Why does the self-annealing half-time of a plated copper film scale as h^(−1/2)?

I am modelling the self-annealing of electroplated copper, by which I mean the replacement of the fine-grained deposit by large recrystallized grains while the film is held at a fixed temperature. In my model the large grains grow at a constant speed v from nuclei that are there from the start, n of them per unit volume. For a film of thickness h I am supposed to get a recrystallized fraction X = 1 − exp(−π n h v² t²), and from it a half-time proportional to h^(−1/2).

Three things bother me. The grains start out as spheres, so why is there a t² in the exponent and not a t³? Why should a thicker film, which has more metal to transform, get there sooner? And the half-time surely cannot go to zero as h grows, so where does the law stop? I would like a derivation that deals properly with grains running into each other and into the faces of the film, with numbers for a 1 µm film held at 60 °C.

Answer

Your formula is the limit of the model when the dimensionless number λ = π n h³ is small, which is the condition that grains span the film long before half of it has recrystallized. The half-time is then √(ln 2/(π n h))/v, and it falls as h^(−1/2) provided that n and v are the same at every thickness. The way to see this is to solve the model for any thickness first and take the limit afterwards, because that also gives a bound on the error and the thickness at which the law stops.

1. Premises and conventions

(P1) The film is a flat slab, 0 ≤ z ≤ h, of unlimited lateral extent. Its thickness and its temperature are constant. The clock starts at t = 0, when the whole film is fine-grained matrix.

(P2) The nuclei are points, all present at t = 0, and none form later. They are placed at random with uniform number density n: a small volume dV contains a nucleus with probability n dV, to first order in dV, and volumes that do not overlap are independent. In other words, the nuclei form a Poisson process in the slab.

(P3) Each nucleus starts a grain at t = 0. The front between a grain and the matrix advances along its normal at a speed v that is the same for all grains, directions, depths and times. A piece of front stops where it meets another grain or a face of the film. Recrystallized metal stays recrystallized.

(P4) When films of different thickness are compared, they have the same n and the same v.

The recrystallized fraction X(t) is a fraction of the film's volume, averaged over the random positions of the nuclei. The half-time t½ is defined by X(t½) = 1/2, and ln is the natural logarithm. I use three abbreviations:

r = v t, the distance a free front has travelled,

u = z/h, the fractional height in the film,

λ = π n h³, the mean number of nuclei in a cylinder of radius h that runs through the film.

Angle brackets denote the average over the thickness, so ⟨f⟩ is the integral of f(u) from u = 0 to u = 1.

2. When is a given point recrystallized?

Following the shapes of colliding grains is unnecessary if we fix a point P in the film and ask when a front first reaches it. The claim is that P is recrystallized at time t if and only if at least one nucleus lies within the distance r = v t of P.

Suppose first that no nucleus lies that close. Every front starts at a nucleus and moves at speed v, so by time t it is at most v t from its starting point. No front has then reached P.

Now suppose that there are nuclei within r of P, and let A be the nearest. Take any point Q on the straight segment from A to P, and any other nucleus B. The triangle inequality gives |BQ| ≥ |BP| − |QP|. Since A is the nearest nucleus, |BP| ≥ |AP|, and since Q is on the segment, |AP| − |QP| = |AQ|. Together,

|BQ| ≥ |AQ|.

So no other grain gets to any point of the segment before the grain from A does. The faces of the film cannot block the way either, because a straight segment between two points of a slab stays inside the slab. The front from A therefore runs along the whole segment and arrives at P at the time |AP|/v, which is at most t. This proves the claim, and it takes care of both kinds of collision that you asked about.

3. The probability that no nucleus is within reach

Let V(z, r) be the volume of that part of the film which lies within a distance r of a point at height z. I will call it the capture volume. By section 2, the point is still matrix when its capture volume contains no nucleus.

Divide the capture volume into k equal cells. By (P2), each cell is empty with probability 1 − nV/k, to first order in the cell size, and the cells are independent. The probability that all of them are empty is the limit of (1 − nV/k)^k as k → ∞, which is exp(−nV).

The mean volume of matrix is the integral of this probability over the film. The probability does not depend on the lateral position, so what remains is an average over height:

1 − X(t) = ⟨ exp[−n V(uh, vt)] ⟩.    (1)

This is the Johnson–Mehl–Avrami–Kolmogorov argument, applied at each height separately. The product nV is the mean number of nuclei within reach of the point. A point within reach of several nuclei is counted once, so (1) needs no further correction for overlap.

As r increases from zero, V increases continuously and without limit. Hence X rises continuously and strictly from 0 towards 1, and the half-time exists and is unique.

4. The capture volume

The capture volume is a sphere of radius r with whatever sticks out of the film cut off. Slice it parallel to the film. The slice at a height s above the centre is a disc of area π(r² − s²). Downwards, the slices end at the bottom face or at the bottom of the sphere, whichever comes first, and likewise upwards. So s runs from −a to b, where

a = min(z, r),   b = min(h − z, r).

Integrating π(r² − s²) between these limits gives

V = π [ r² (a + b) − (a³ + b³)/3 ].    (2)

Equations (1) and (2) solve the model for every thickness and every time. Two cases of (2) matter here.

If the sphere touches neither face, then a = b = r and V = 4π r³/3. This is the t³ that you expected.

If r ≥ h, the sphere cuts both faces wherever its centre is, so a = z and b = h − z. The time h/v at which this begins is the spanning time: a front that is not stopped by another grain has by then crossed the film, whatever the height of its nucleus. From then on

V = π h r² − (π/3) [ z³ + (h − z)³ ] = π h r² − π h³ q(u),    (3)

where

q(u) = [ u³ + (1 − u)³ ]/3 = 1/3 − u + u² = 1/12 + (u − 1/2)².

The first term of (3) is the volume of a cylinder of radius r and height h. The second is what the curved rim of the sliced sphere lacks compared with that cylinder, and it does not depend on time. The function q has its least value, 1/12, at the mid-plane and its greatest value, 1/3, at the two faces.

This answers your first question. Once the sphere has been cut by both faces, the capture volume grows in the two lateral directions alone, and its time-dependent part is proportional to h t².

Equation (3) also supplies bounds that hold before spanning. Every slice has an area of at most π r², and the slices fill a height of at most h, so V ≤ π h r². On the other hand, the right side of (3) is the integral of π(r² − s²) over the whole thickness, from s = −z to s = h − z. When r < h, that range can include slices with |s| > r, which enter the integral with a negative sign although they contribute zero to the true volume. The right side of (3) is therefore never larger than V. At all times, then,

π h r² − π h³ q(u) ≤ V ≤ π h r²,    (4)

with equality on the left for r ≥ h.

5. The recrystallized fraction

Put (3) into (1). The time-dependent factor does not depend on height and comes out of the average:

1 − X = G(λ) exp(−π n h v² t²)   for t ≥ h/v,    (5)

G(λ) = ⟨ exp[λ q(u)] ⟩.    (6)

After the spanning time, the whole effect of the early, three-dimensional growth is thus contained in one constant factor G.

To estimate G we need the first two moments of q. The averages of (u − 1/2)² and (u − 1/2)⁴ are 1/12 and 1/80, so

⟨q⟩ = 1/12 + 1/12 = 1/6,

⟨q²⟩ = 1/144 + 2/144 + 1/80 = 1/30.

Since q ≤ 1/3, we have G ≤ exp(λ/3). Since the exponential is convex, Jensen's inequality gives G ≥ exp(λ⟨q⟩) = exp(λ/6). Taking logarithms,

λ/6 ≤ ln G ≤ λ/3.    (7)

For small λ, expanding the exponential in (6) gives G = 1 + λ/6 + λ²/60 + O(λ³). In the logarithm the coefficient of λ² is 1/60 − 1/72 = 1/360, so

ln G = λ/6 + λ²/360 + O(λ³).    (8)

As λ → 0, G tends to 1 and (5) becomes your formula, which I will denote by X₀:

X₀(t) = 1 − exp(−π n h v² t²).    (9)

We can say how close X₀ is to X over the whole transformation, including the time before spanning. Putting the bounds (4) into (1) gives

1 − X₀ ≤ 1 − X ≤ G (1 − X₀).    (10)

The left inequality says that X ≤ X₀. The right one says that 1 − X₀ ≥ (1 − X)/G, and so

X₀ − X = (1 − X) − (1 − X₀) ≤ (1 − X)(1 − 1/G).

The first factor on the right is at most 1, and the second is at most ln G, which by (7) is at most λ/3. Therefore

0 ≤ X₀ − X ≤ λ/3   at all times.    (11)

The part of the film that transforms before the spanning time is small under the same condition, since X(h/v) ≤ X₀(h/v) = 1 − exp(−λ) ≤ λ.

6. The half-time

Setting X₀ = 1/2 in (9) gives π n h v² t² = ln 2. Call the solution t₀:

t₀ = (1/v) √[ ln 2/(π n h) ].    (12)

Under (P4), the h written in (12) is the whole of its thickness dependence, so t₀ is proportional to h^(−1/2). A film four times as thick has half the value of t₀.

The ratio of the spanning time to t₀ is

(h/v)/t₀ = h √(π n h/ln 2) = √(λ/ln 2).

So "the grains soon span the film" and "λ is small" are the same condition. It says that the film is thin compared with n^(−1/3), the edge of a cube that holds one nucleus on average. The speed v has dropped out of it.

Next compare t₀ with the half-time of the full model. Evaluate (10) at t = t½, where 1 − X = 1/2, and take logarithms:

ln 2 ≤ π n h v² (t½)² ≤ ln 2 + ln G.

Divide by ln 2 and take the square root. With √(1 + x) ≤ 1 + x/2 and the upper bound in (7), this gives, for every λ,

1 ≤ t½/t₀ ≤ √(1 + ln G/ln 2) ≤ 1 + λ/(6 ln 2).    (13)

The power law therefore underestimates the half-time, and the shortfall is at most λ/(6 ln 2) times t₀.

If the half-time comes after the spanning time, (5) applies at t½ and the middle inequality of (13) becomes an equality. That is the case when at least half of the film is still matrix at t = h/v, which by (5) means G exp(−λ) ≥ 1/2. Because G ≥ exp(λ/6), it is sufficient that exp(−5λ/6) ≥ 1/2. Hence

t½ = (1/v) √[ (ln 2 + ln G)/(π n h) ]   for λ ≤ (6/5) ln 2 ≈ 0.832.    (14)

Inserting (8) and expanding the square root gives the leading correction,

t½ = t₀ [ 1 + λ/(12 ln 2) + O(λ²) ].    (15)

The thickness exponent, meaning the slope of ln t½ against ln h, follows from (14) too. The logarithm of (14) is −(1/2) ln h + (1/2) ln(ln 2 + ln G) plus a constant, and dλ/d(ln h) = 3λ. With G′ = dG/dλ = ⟨q exp(λq)⟩,

d(ln t½)/d(ln h) = −1/2 + (3/2) λ G′/[ G (ln 2 + ln G) ]

= −1/2 + λ/(4 ln 2) + O(λ²).    (16)

The exponent tends to −1/2 as λ → 0, and its departure from −1/2 begins as h³.

7. Why the thicker film is faster

Under each unit area of film there are n h nuclei. Doubling the thickness doubles the metal to be transformed, but it also doubles the volume that a film-spanning front sweeps per unit length and time, because the front is twice as tall. These two factors cancel. What is left is that there are twice as many grains per unit area, so each has a shorter way to go before it meets its neighbours.

To make this quantitative, note that each nucleus ends up as one grain. When the transformation is complete, the film area per grain is 1/(n h). Define the lateral grain size D as the diameter of a circle of that area:

π D²/4 = 1/(n h),   so   D = 2/√(π n h).    (17)

Comparing with (12),

v t₀ = (1/2) √(ln 2) D.    (18)

In the thin limit, the half-time is the time a front needs to travel a fixed fraction of the final grain size. That size is a spacing between points in a plane, so it goes as the inverse square root of their number per area, n h. This is the origin of the exponent −1/2.

Two consequences follow. First, (9) can be written as

X₀ = 1 − 2^[−(t/t₀)²],

so thin films of all thicknesses fall on one curve when time is measured in units of t₀, and ln[−ln(1 − X₀)] plotted against ln t is a straight line of slope 2. Second, at known h this curve determines the product n v² and cannot separate the two factors. The final grain size separates them: (17) gives n = 4/(π h D²), and (18) then gives v.

8. Where the law stops

The capture volume cannot exceed the whole sphere, V ≤ 4π r³/3. By (1), X is therefore at most

X∞(t) = 1 − exp(−4π n v³ t³/3),

which is the fraction for an unbounded solid. The half-time of X∞ is

t∞ = (1/v) [ 3 ln 2/(4π n) ]^(1/3),    (19)

and it follows that t½ ≥ t∞ at every thickness. This is the floor you suspected.

The floor is approached as the film gets thick. For h ≥ 2r, all points farther than r from both faces have a whole sphere as their capture volume. They make up the fraction 1 − 2r/h of the film, and the remaining points contribute a non-negative amount to X. Thus

(1 − 2r/h) X∞ ≤ X ≤ X∞   for h ≥ 2r.    (20)

At fixed time, letting h → ∞ squeezes X onto X∞, and so t½ tends to t∞, which does not contain h. At fixed thickness, letting t → 0 in (20) shows that X/X∞ → 1. Even a thin film therefore starts out with X proportional to t³, and goes over to the t² law (5) by the spanning time.

There is no minimum of the half-time between the thin and the thick limit. At fixed u and r, neither a = min(uh, r) nor b = min((1 − u)h, r) decreases when h increases. By (2), ∂V/∂a = π(r² − a²) ≥ 0, and similarly for b. So V does not decrease at any u, X does not decrease at any t, and t½ does not increase with h.

To locate the crossover, define h_c as the thickness at which t₀ = t∞. Equation (19) can be written as ln 2/(π n) = (4/3)(v t∞)³. Substituting this in (12) gives (v t₀)² = (4/3)(v t∞)³/h, or

t₀ = t∞ √(h_c/h),   with   h_c = (4/3) v t∞.    (21)

At h = h_c the parameter λ equals (16/9) ln 2 ≈ 1.23. For thicker films the power law lies below the floor, and t½/t₀ is at least √(h/h_c). By (19), h_c is fixed by n and does not depend on v.

9. What the exponent owes to the premises

Premise (P4) was not used in deriving (12) for a single film. It enters when (12) is read as a law in h. If n and v are allowed to differ from film to film, with each film still obeying (P1) to (P3), the logarithmic derivative of (12) is

d(ln t₀)/d(ln h) = −1/2 − (1/2) d(ln n)/d(ln h) − d(ln v)/d(ln h).

A slope of 2 in the time plot of section 7 therefore does not by itself imply a thickness exponent of −1/2.

It also matters that (P2) spreads the nuclei through the volume. Suppose we add an independent Poisson population of N nuclei per unit area on the face z = 0. For r ≥ h, those within reach of a point at height z lie in a disc of area π(r² − z²). The probabilities of finding no nucleus of either kind multiply, so the mean numbers add, and nV in (1) is replaced by

π (n h + N) r² − [ λ q(u) + π N z² ].

The square bracket is at most λ/3 + π N h². When λ and π N h² are both small, the steps of sections 5 and 6 give (12) with n h replaced by n h + N. At fixed n, N and v the thickness exponent is then

−(1/2) n h/(n h + N).

It is −1/2 for N = 0 and it is zero when all the nuclei sit on the face, because added thickness then brings no added nuclei.

10. Numbers for a 1 µm film at 60 °C

Take a model copper film with h = 1 µm, held at 60 °C. I assume a density of nuclei n = 0.01 µm⁻³ and a front speed at that temperature of v = 0.5 nm/s. Both are assumed round parameters, so the results below belong to the model and are not measured properties of plated copper. At given n, the temperature enters through v alone. Every time below is proportional to 1/v, while λ, the lengths and the ratios of times do not depend on v.

First check the condition. Here λ = 0.0314, which is below the limit 0.832 in (14). The spanning time is h/v = 33.3 min, and by (5) the fraction recrystallized at that moment is 2.58 %. By (11), your formula differs from the full X(t) by no more than 0.010 at any time.

The thin-film half-time (12) is

t₀ = 156.6 min,

in which a free front travels 4.70 µm. The final lateral grain size (17) is D = 11.3 µm.

Evaluating the average (6) gives G = 1.00525, so the half-time (14) of the full model is

t½ = 157.2 min.

This exceeds t₀ by 0.377 %. The leading correction in (15) gives 0.378 %, and the upper bound in (13) is 0.755 %. The thickness exponent (16) at this thickness is -0.489.

The floor (19) is t∞ = 84.9 min, and the crossover thickness (21) is h_c = 3.40 µm. The table places the film among others with the same n and v. In the first four rows t½ comes from (14). In the last three λ is beyond the range stated there, and t½ comes from solving X = 1/2 numerically with (1) and (2).

h (µm) | λ | t₀ (min) | t½ (min) | t½/t₀
0.25 | 4.91 × 10⁻⁴ | 313.1 | 313.2 | 1.0001
0.5 | 0.00393 | 221.4 | 221.5 | 1.0005
1 | 0.0314 | 156.6 | 157.2 | 1.0038
2 | 0.251 | 110.7 | 114.0 | 1.0299
4 | 2.01 | 78.3 | 94.4 | 1.2065
8 | 16.1 | 55.4 | 89.2 | 1.6106
16 | 129 | 39.1 | 86.9 | 2.2210

Thinning the film by a factor of four, from 1 µm to 0.25 µm, multiplies the half-time by 1.993, against the factor 2 of the h^(−1/2) law. The same fourfold thinning from 16 µm to 4 µm, both above the crossover, multiplies it by 1.09. The 1 µm model film lies on the thin side of the crossover, and √(ln 2/(π n h))/v gives its half-time of 157 min to better than one percent.

The thickness h is varied in the plot below, at fixed n = 0.01 µm⁻³ and v = 0.5 nm/s, to compare the half-time from (1) and (2) with the thin-film law (12), a straight line of slope −1/2 on these logarithmic axes. The two agree in thin films and separate as h approaches h_c = 3.40 µm. Beyond that thickness the power law falls below the floor t∞ = 84.9 min, while the full half-time levels off towards the floor from above.

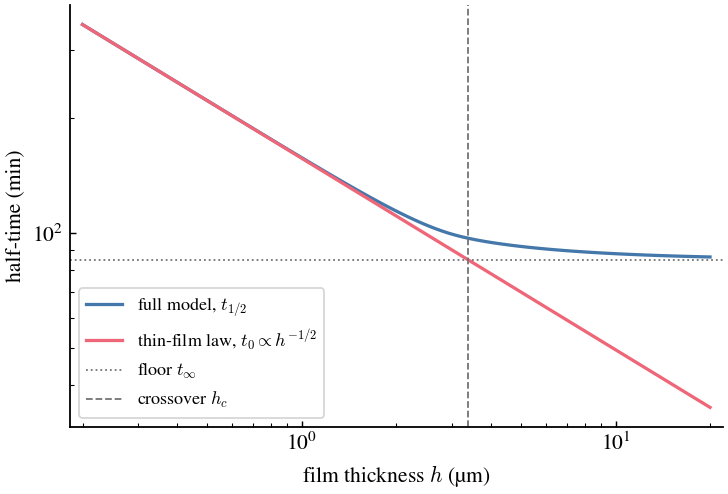

